Sticking probability of oxygen atoms from oxide growth in a Kr–O₂ plasma

The problem

Initially bare silicon is oxidised in a Kr–O₂ microwave plasma at 130 Pa, with gas and wafer at 400 °C (T = 673 K). The following readings are made up for this exercise. The O-atom partial pressure at the wafer is p_O = 0.10 ± 0.01 Pa, the temperature is uncertain by 10 K, and the oxide thickness X is

X₁ = 1.31 nm at t₁ = 30 s,
X₂ = 5.55 nm at t₂ = 600 s,
X₃ = 3.44 nm at t₃ = 150 s.

Each thickness is uncertain by σ = 0.05 nm. Uncertainties are independent standard deviations, and the times are taken as error-free.

Find the sticking probability s of the atoms and their loss length λ in the oxide from the first two readings, keeping the third as a check. Use the atomic mass m_O = 16 amu and an assumed density N = 2.2 × 10²² cm⁻³ of SiO₂ formula units. The results belong to the model set out below.

Step 1. The ceiling

Take O atoms as the sole source of oxygen for the oxide. Those moving toward the wafer have a Maxwell distribution with temperature T and density n = p_O/(kT), where k is Boltzmann's constant. A constant fraction s sticks, and each stuck atom is either built in or lost, with storage in the film neglected.

Predict: what is the fastest growth this supply can sustain?

Weighting the distribution by the normal velocity v gives the arrival flux

Γ = n √(m_O/(2πkT)) ∫₀^∞ v exp(−m_O v²/(2kT)) dv = p_O/√(2π m_O kT).

A thickness dX contains 2N dX oxygen atoms per unit area. Hence

dX/dt ≤ R = sΓ/(2N) = s p_O/(2N √(2π m_O kT)),  (1)

with equality when every stuck atom is built in. Here Γ = 2.54 × 10¹⁷ cm⁻² s⁻¹, and the ceiling for s = 1 is Γ/(2N) = 57.7 nm/s.

Predict: does one thickness bound s from above or from below?

From below. Integrating (1) gives X₁ ≤ Rt₁, so s ≥ 2NX₁/(Γt₁) = 7.6 × 10⁻⁴.

Step 2. Growth below the ceiling

Growth at the ceiling would be linear in time, yet X₂/X₁ = 4.24 while t₂/t₁ = 20. To model the slowing, let stuck atoms diffuse with constant diffusivity D and be lost permanently at rate 1/τ. Take their concentration c at depth x as steady at each thickness, with instant reaction at the silicon:

D c″ = c/τ,  −D c′(0) = sΓ,  c(X) = 0.

Predict: what fraction reaches the silicon?

With λ = √(Dτ), the solution is

c = (sΓλ/D) sinh((X − x)/λ)/cosh(X/λ).

The flux −D c′(X) is sΓ/cosh(X/λ), so dX/dt = R/cosh(X/λ). Growth starts at the ceiling and then falls below it. Integration from X = 0 gives

Rt = λ sinh(X/λ).  (2)

Step 3. Inversion

Predict: which combination of readings eliminates R?

Their ratio does. With uᵢ = Xᵢ/λ,

sinh u₂/sinh u₁ = t₂/t₁.  (3)

Define gᵢ = uᵢ coth uᵢ. The function u coth u rises from 1, since its derivative is (sinh u cosh u − u)/sinh²u > 0. The logarithmic derivative of the left side of (3) with respect to λ is g₁ − g₂, which is negative for X₂ > X₁. That side therefore falls steadily from infinity to X₂/X₁ as λ grows. Because t₂/t₁ > X₂/X₁, there is one root.

Solving (3), then using (2) and (1), gives

λ = 1.51 nm,  R = 0.0493 nm/s,  s = 2NR/Γ = 8.5 × 10⁻⁴.

This s respects the bound of Step 1. At t₃, equation (2) predicts 3.47 nm, within σ of the third reading. Since D and τ enter (2) through their product, these readings cannot separate them.

When does the growth fall away from its ceiling? The plot shows the three readings on logarithmic axes, with the thickness from (2) and the ceiling X = Rt for R = 0.0493 nm/s and λ = 1.51 nm. The oxide follows the ceiling while X is well below λ and falls ever further behind once X exceeds λ, so the first reading lies near the ceiling and the other two lie where most stuck atoms are lost.

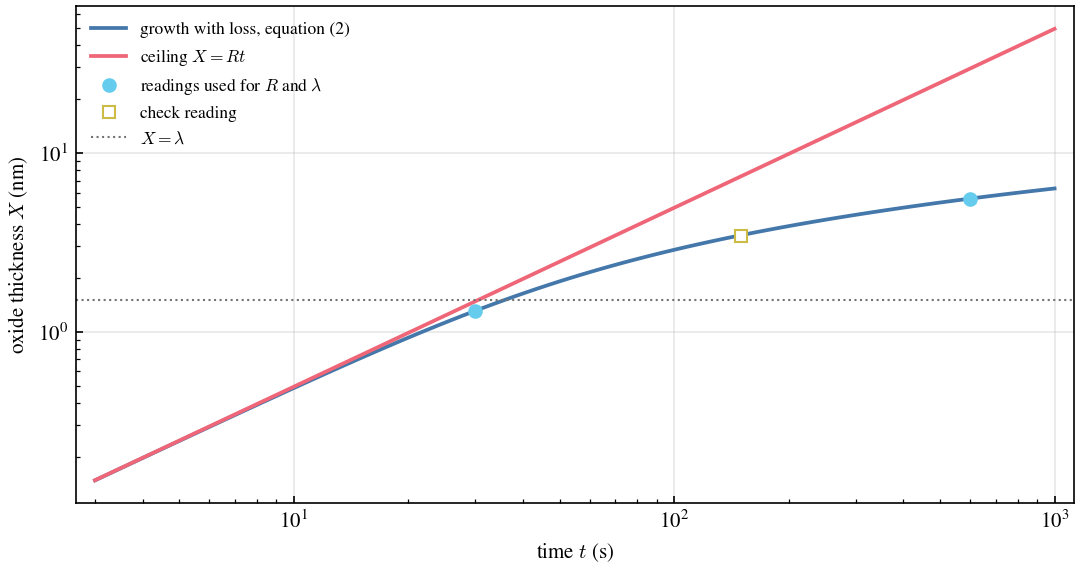

Step 4. How the errors carry through

Predict: if X₂ is read too high, does the inferred R rise or fall?

Work to first order in the relative errors εᵢ = δXᵢ/Xᵢ. Differentiating the logarithm of (2) at fixed time gives

δR/R + (gᵢ − 1) δλ/λ = gᵢεᵢ,  i = 1, 2.

Solving this pair,

δλ/λ = (g₂ε₂ − g₁ε₁)/(g₂ − g₁),
δR/R = [g₁(g₂ − 1)ε₁ − g₂(g₁ − 1)ε₂]/(g₂ − g₁).

With g₁ = 1.24 and g₂ = 3.67,

δλ/λ = 1.51 ε₂ − 0.509 ε₁,
δR/R = 1.36 ε₁ − 0.359 ε₂.

The inferred R falls: a thicker late oxide implies less loss, so a smaller supply accounts for X₁. Each εᵢ has standard deviation σ/Xᵢ. Adding the independent terms in quadrature gives relative uncertainties of 2.4% in λ and 5.2% in R.

Predict: which measurement limits the precision of s?

Equation (1) gives

δs/s = δR/R − δp_O/p_O + δT/(2T) + δN/N.

With N held at its assumed value, the first three terms contribute 5.2%, 10% and 0.74%. In quadrature they give s = 8.5 × 10⁻⁴ with a relative uncertainty of 11%. The pressure reading supplies 78% of the variance and is thus the limiting measurement. At given T and N the thicknesses fix the product s p_O, so improving them cannot bring the relative uncertainty of s below that of p_O.